# Hearing a substrate through a thermometer

A film lies on a substrate whose back face is held at 20 K. From time 0, a steady heat flux enters through the top of the film. The curves come from a heat-flow calculation for two model solids, with a resistance to heat at the interface between them. The film is treated as storing no heat, so it passes the full flux on at once.

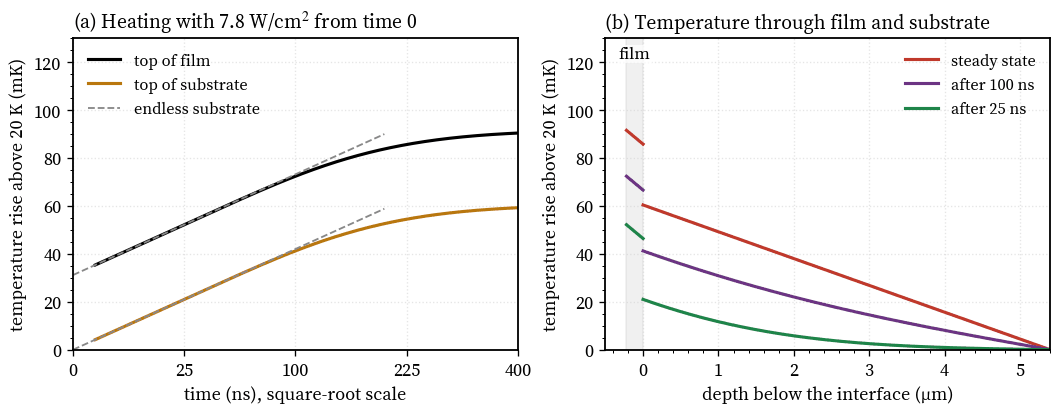

Your only thermometer sits on top of the film. Someone else has measured the speed of sound in the substrate with ultrasonic pulses. Can the two of you check each other's work?

## The exercise

For parts 1 to 3, use only temperatures at the top of the film, including the dashed extension of that curve. Lengths and the heat flux may be taken from anywhere in the figure.

1. Find the thermal conductivity $k$ of the substrate.
2. Find its heat capacity per volume, $C$. While the heat has not yet felt the cold back face, the top of the substrate warms by
$$\Delta T = 2q\sqrt{\frac{t}{\pi k C}},$$
where $q$ is the heat flux and $t$ the time.
3. Find the mean speed of sound $v$ in the substrate. Far below the Debye temperature, the lattice vibrations give
$$C = \frac{2\pi^2 k_B^4 T^3}{5\hbar^3 v^3},$$
with $T$ the temperature, $k_B$ Boltzmann's constant and $\hbar$ the reduced Planck constant.
4. Now use the whole figure. Suppose the interface conducted heat twice as well. Where would the upper dashed line start, and how would your value of $v$ change?

## Worked solution

**1. Conductivity.** The thermometer reads three temperature drops added together: across the film, across the interface and across the substrate. The first two must be removed.

The upper dashed line in (a) does this. Followed back to time 0, it meets the axis at about 31 mK. At that moment the substrate has not warmed, so the 31 mK belong to film and interface alone. Since the flux is constant, this share stays the same at all later times.

The final temperature is at the left end of the short red line in (b), about 91 mK. The black curve in (a) is still creeping towards it at 400 ns. The substrate's share in the steady state is therefore $91-31=60$ mK, across a thickness of 5.4 µm:

$$k=\frac{(7.8\times10^4\ \mathrm{W/m^2})(5.4\times10^{-6}\ \mathrm{m})}{0.060\ \mathrm{K}}\approx 7.0\ \mathrm{W/(m\,K)}.$$

**2. Heat capacity.** On the square-root scale, the formula for early times is a straight line. The upper dashed line climbs from 31 mK at time 0 to about 73 mK at 100 ns, a rise of 42 mK. Solving the formula for the product of the two unknowns gives

$$kC=\frac{4q^2t}{\pi\,\Delta T^2}=\frac{4\,(7.8\times10^4)^2\,(1.0\times10^{-7})}{\pi\,(0.042)^2}\approx4.4\times10^5$$

in SI units. Dividing by $k$ gives $C\approx6.3\times10^4\ \mathrm{J/(m^3\,K)}$.

The steady state alone could never have supplied this number, because nothing is being warmed any more. The early slope alone gives only the product $kC$. It takes both ends of the trace to separate them.

**3. Speed of sound.** The rise is less than 0.1 K, so $T=20$ K serves throughout:

$$v^3=\frac{2\pi^2k_B^4T^3}{5\hbar^3C}\approx1.55\times10^{10}\ \mathrm{m^3/s^3},\qquad v\approx2.5\ \mathrm{km/s}.$$

The cube root is kind to the reader of graphs: an error of 10% in $C$ moves $v$ by only about 3%.

Now for the colleague's result. The substrate carries longitudinal sound at 3620 m/s and two transverse waves at 2260 m/s. The average that matters for heat is

$$\frac{3}{v^3}=\frac{1}{v_L^3}+\frac{2}{v_T^3},$$

where $v_L$ and $v_T$ are the longitudinal and transverse speeds. It gives 2490 m/s, in agreement with the thermometer. The ordinary average of the three speeds would be about 2710 m/s. Slow waves count for more because they offer more vibrational states at low frequency, where a cold solid keeps its heat. Here the two transverse waves hold about 89% of the heat capacity.

The agreement confirms the route, not a property of a real material: the calculation built its heat capacity from these same sound speeds. In a laboratory the two results would be independent, and a mismatch would carry information. Conduction electrons, for instance, would add to $C$ and make the $v$ found from heating too low.

**4. A better interface.** In (b), each colour breaks at depth 0. The break is the temperature jump at the interface, and it is equally tall for all three colours, about 25 mK. Doubling the conductance halves it, so the upper dashed line would start near 18 or 19 mK.

The black curve and its final value would move down by the same amount. Neither the slope nor the distance from starting value to final value would change, so $v$ stays as it was. The thermometer can therefore report on sound in the substrate even when the quality of the interface is unknown, provided that its resistance stays constant during the heating.